# Isotropy in the chord-length upset rate

## Premises and conventions

1. The sensitive volume is convex, with volume $V$, surface area $S$ and density $\rho$.
2. Ions cross it on straight tracks of zero width at constant linear energy transfer (LET) $L$, defined per unit path and unit density. A chord of length $s$ receives the energy $\rho Ls$.
3. Each energy $w$ frees one electron–hole pair. Charge freed inside the volume is collected, and charge freed outside is not.
4. Ions act singly. The cell upsets when the collected charge exceeds $Q_c$, that is, when $s>s_c(L)=wQ_c/(e\rho L)$, with $e$ the elementary charge.
5. The flux is isotropic.

Premise 5 is the one to be dropped. Let the unit vector $\boldsymbol\Omega$ point to where an ion comes from, and write $\langle X\rangle=\int X\,d\Omega/4\pi$. Take the flux per unit LET and solid angle to be

$$\frac{f(L)\,g(\boldsymbol\Omega)}{4\pi},\qquad \langle g\rangle=1 .$$

Thus $f$ is the local spectrum summed over all directions, and its shape is the same in every direction. Premise 5 reads $g=1$.

## Where isotropy enters

On a plane normal to $\boldsymbol\Omega$, let $A(\boldsymbol\Omega,s)$ be the area pierced by lines whose chords exceed $s$. By the first four premises the upset rate is

$$R=\langle g\,r\rangle,\qquad r(\boldsymbol\Omega)=\int_0^\infty f(L)\,A\big(\boldsymbol\Omega,s_c(L)\big)\,dL .\tag{1}$$

The response $r$ is the rate that the whole flux would cause as a parallel beam.

A line through a convex body crosses its surface twice, so $A(\boldsymbol\Omega,0)=\tfrac12\oint|\mathbf N\cdot\boldsymbol\Omega|\,dS$, with $\mathbf N$ the unit normal. Since $\langle|\mathbf N\cdot\boldsymbol\Omega|\rangle=\tfrac12$, the mean projected area is $S/4$. Define the chord distribution by

$$P(s>s')=\frac{\langle A(\boldsymbol\Omega,s')\rangle}{S/4}.$$

In every direction $\int_0^\infty A\,ds=V$, so the mean chord is $V/(S/4)$.

These statements are geometry. Isotropy enters in the next step: with $g=1$, the angular average in (1) acts on $A$ alone and gives

$$R_0=\langle r\rangle=\frac S4\int_0^\infty f(L)\,P\!\left(s>\frac{wQ_c}{e\rho L}\right)dL .\tag{2}$$

## The first correction

Let the flux be symmetric about a unit vector $\mathbf n$, and expand it in Legendre polynomials:

$$g=1+\sum_{k\ge1}g_kP_k(\mathbf n\cdot\boldsymbol\Omega),\qquad g_k=(2k+1)\langle gP_k\rangle .$$

Write $\langle X\rangle_r=\langle Xr\rangle/\langle r\rangle$ for an average weighted by the response. The relative correction to (2), at the same local spectrum $f$, is

$$\delta=\frac R{R_0}-1=\sum_{k\ge1}g_k\,\langle P_k(\mathbf n\cdot\boldsymbol\Omega)\rangle_r .$$

Reversing a track leaves its chord unchanged, so $r(-\boldsymbol\Omega)=r(\boldsymbol\Omega)$. Every odd term therefore vanishes, the dipole included. The first correction is the quadrupole term

$$\delta_2=g_2\sum_{ij}n_iT_{ij}n_j,\qquad T_{ij}=\tfrac12\langle3\Omega_i\Omega_j-\delta_{ij}\rangle_r ,\tag{3}$$

where $\delta_{ij}$ is the Kronecker symbol. The tensor $T$ is traceless, so the values of $\delta_2$ for three perpendicular choices of $\mathbf n$ add to zero. For a sphere or a cube, symmetry makes $T$ a multiple of the identity, and hence zero.

## Response of a long fin

Assume a power law for the flux above a given LET:

$$F(L)=\int_L^\infty f(L')\,dL'=KL^{-\gamma},\qquad 0<\gamma<3 .$$

A chord $s$ is effective for all $L>wQ_c/(e\rho s)$. Integrating over $L$ first in (1) gives

$$r(\boldsymbol\Omega)=K\left(\frac{e\rho}{wQ_c}\right)^{\gamma}\int s^\gamma\,dA ,$$

where $dA$ runs over the projected area. The prefactor cancels in $\delta$, which is thus independent of $K$, $w$, $\rho$ and $Q_c$. For $\gamma=1$ the integral equals $V$ in every direction, and $\delta=0$ for any $g$.

Model the fin as a rectangular prism of width $b$ along $x$, height $h$ along $y$ and length $\ell$ along $z$. Take the limit $\ell\to\infty$ at fixed cross-section, leaving out lines through the ends. Measure $\theta$ from $z$ and $\varphi$ from $x$.

Projected on the cross-section, a track has a lateral offset $p$ and cuts a chord $c(p,\varphi)$. Then $s=c/\sin\theta$ and $dA=\ell\sin\theta\,dp$, so

$$r\,d\Omega\propto\sin^{2-\gamma}\theta\;m(\varphi)\,d\theta\,d\varphi,\qquad m(\varphi)=\int c^\gamma\,dp .\tag{4}$$

The weight is integrable because $\gamma<3$. Integration by parts gives $\langle\cos^2\theta\rangle_r=1/(4-\gamma)$, and hence

$$T_{zz}=\frac{\gamma-1}{2(4-\gamma)} .$$

From here on take the assumed exponent $\gamma$ = 2, which makes the weight (4) uniform in $\theta$.

For $0\le\varphi\le\arctan(h/b)$, the profile $c(p)$ is a trapezoid. Its plateau has height $b/\cos\varphi$ and width $h\cos\varphi-b\sin\varphi$, and each ramp has width $b\sin\varphi$. On a ramp the mean of $c^2$ is a third of the plateau value, so

$$m(\varphi)=\frac{b^2h}{\cos\varphi}-\frac{b^3\sin\varphi}{3\cos^2\varphi}.$$

For the rest of the quadrant, exchange $b\leftrightarrow h$ and $\cos\varphi\leftrightarrow\sin\varphi$. With $d=\sqrt{b^2+h^2}$, integration over the two branches gives

$$I_0=\int_0^{\pi/2}m\,d\varphi=b^2h\,\operatorname{arsinh}\frac hb+h^2b\,\operatorname{arsinh}\frac bh+\frac{b^3+h^3-d^3}{3},$$

$$I_2=\int_0^{\pi/2}m\cos^2\varphi\,d\varphi=h^2b\,\operatorname{arsinh}\frac bh+\frac{2h^3-b^3+(b^2-2h^2)d}{3}.$$

The mirror planes of the fin make $T$ diagonal. With $C=I_2/I_0$ and $\langle\sin^2\theta\rangle_r=\tfrac12$,

$$T_{xx}=\frac{3C-2}{4},\qquad T_{yy}=\frac{1-3C}{4},\qquad T_{zz}=\frac14 .\tag{5}$$

## Anisotropy in orbit

Take a circular polar orbit at altitude $H$ around an opaque sphere of radius $R_\oplus$. In this model the ions come from an isotropic distant source and move on straight lines, with no magnetic deflection and no absorption in the spacecraft.

Let $\mathbf n$ point to the nadir. The Earth hides a cone of half-angle $\theta_0$, with $\sin\theta_0=R_\oplus/(R_\oplus+H)$. With $\mu=\cos\theta_0$, the open fraction of the sky is $\eta=(1+\mu)/2$. Then $g=0$ inside the cone and $g=1/\eta$ outside, so

$$g_2=\frac{5}{2\eta}\int_{-1}^{\mu}P_2(u)\,du=-\frac52\,\mu(1-\mu).\tag{6}$$

For this flux all orders can be summed. Let $W$ be the share of $\langle r\rangle$ that lies in the hidden cone. Equation (1) gives

$$1+\delta=\frac{1-W}{\eta}.\tag{7}$$

For the nadir along $z$, uniformity in $\theta$ gives $W_z=\theta_0/\pi$. For the nadir along $x$, the cone is $\sin\theta\cos\varphi>\mu$. At each $|\varphi|<\theta_0$ it covers an interval $2\arccos(\mu/\cos\varphi)$ of $\theta$. Dividing by the total weight $4\pi I_0$ gives

$$W_x=\frac1{\pi I_0}\int_0^{\theta_0}m(\varphi)\arccos\frac{\mu}{\cos\varphi}\,d\varphi .$$

The share $W_y$ follows by exchanging $b$ and $h$.

## Size of the correction

Assume a model fin with $b$ = 8 nm and $h$ = 40 nm, and a round Earth radius of 6400 km. At $H$ = 800 km the cone has $\theta_0$ = 62.7°, so $\eta$ = 0.729 and $g_2$ = −0.621. The cross-section gives $C$ = 0.327. Equations (3) and (5)–(7) yield the following results for the model.

| Nadir along | $T_{ii}$ | First correction $\delta_2$ (%) | $W$ | All orders $\delta$ (%) |
|---|---|---|---|---|
| width, $x$ | -0.255 | 15.8 | 0.130 | 19.4 |
| height, $y$ | 0.005 | -0.3 | 0.261 | 1.3 |
| length, $z$ | 0.250 | -15.5 | 0.349 | -10.6 |

- With the nadir along $z$, the Earth hides one of the two axial cones, where the chords $s=c/\sin\theta$ are long. The share $W$ exceeds the hidden sky fraction $1-\eta$, and (2) overestimates the rate. With the nadir along $x$, the share is below $1-\eta$, and (2) underestimates the rate.
- For these two attitudes $\delta_2$ has the sign of $\delta$. Its magnitude is too large for $z$ and too small for $x$. For $y$, the higher orders together outweigh the quadrupole term.
- Turning the nadir from $z$ to $x$ multiplies the rate by 1.34, while (2) gives the same value for both attitudes.
- If (2) is evaluated with the distant spectrum $f/\eta$ in place of the local one, the factor to apply is $\eta(1+\delta)=1-W$.

The relative correction $\delta$ and its quadrupole term $\delta_2$ are plotted against altitude for the three attitudes, with $b$ = 8 nm, $h$ = 40 nm and $\gamma$ = 2 held fixed. Over the whole range $\delta_2$ has the sign of $\delta$ for the nadir along $x$ or $z$, and both stay small for $y$. The error in magnitude reverses at high altitude, where the hidden cone is narrow: there the quadrupole term is too small for $z$ and too large for $x$.

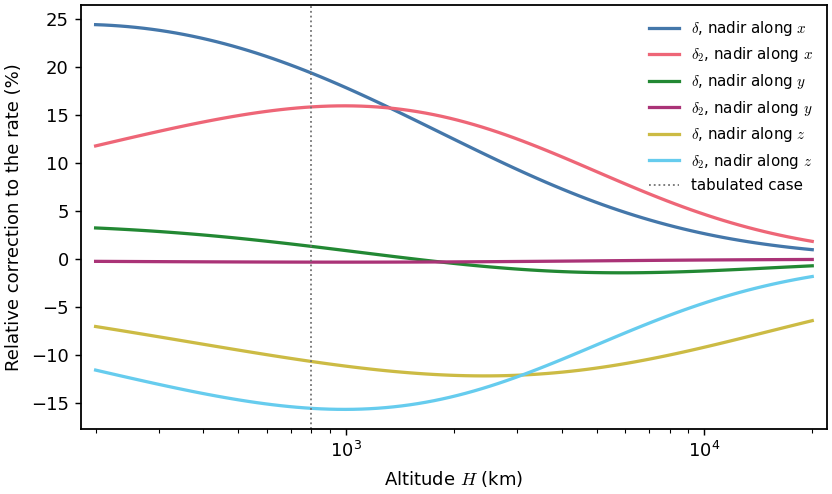

Finally, hold the orbital plane and the fin fixed in space, with $z$ along the Earth's axis and $x$ normal to that plane. At latitude $\lambda$, equation (3) becomes

$$\delta_2(\lambda)=g_2\left(T_{yy}\cos^2\lambda+T_{zz}\sin^2\lambda\right).$$

The first correction swings between the $y$ entry over the equator and the $z$ entry over the poles. The nadir turns uniformly, so both squares average to $\tfrac12$. Since $T$ is traceless, the orbit mean is $-g_2T_{xx}/2$, which is -7.9 % for this fin.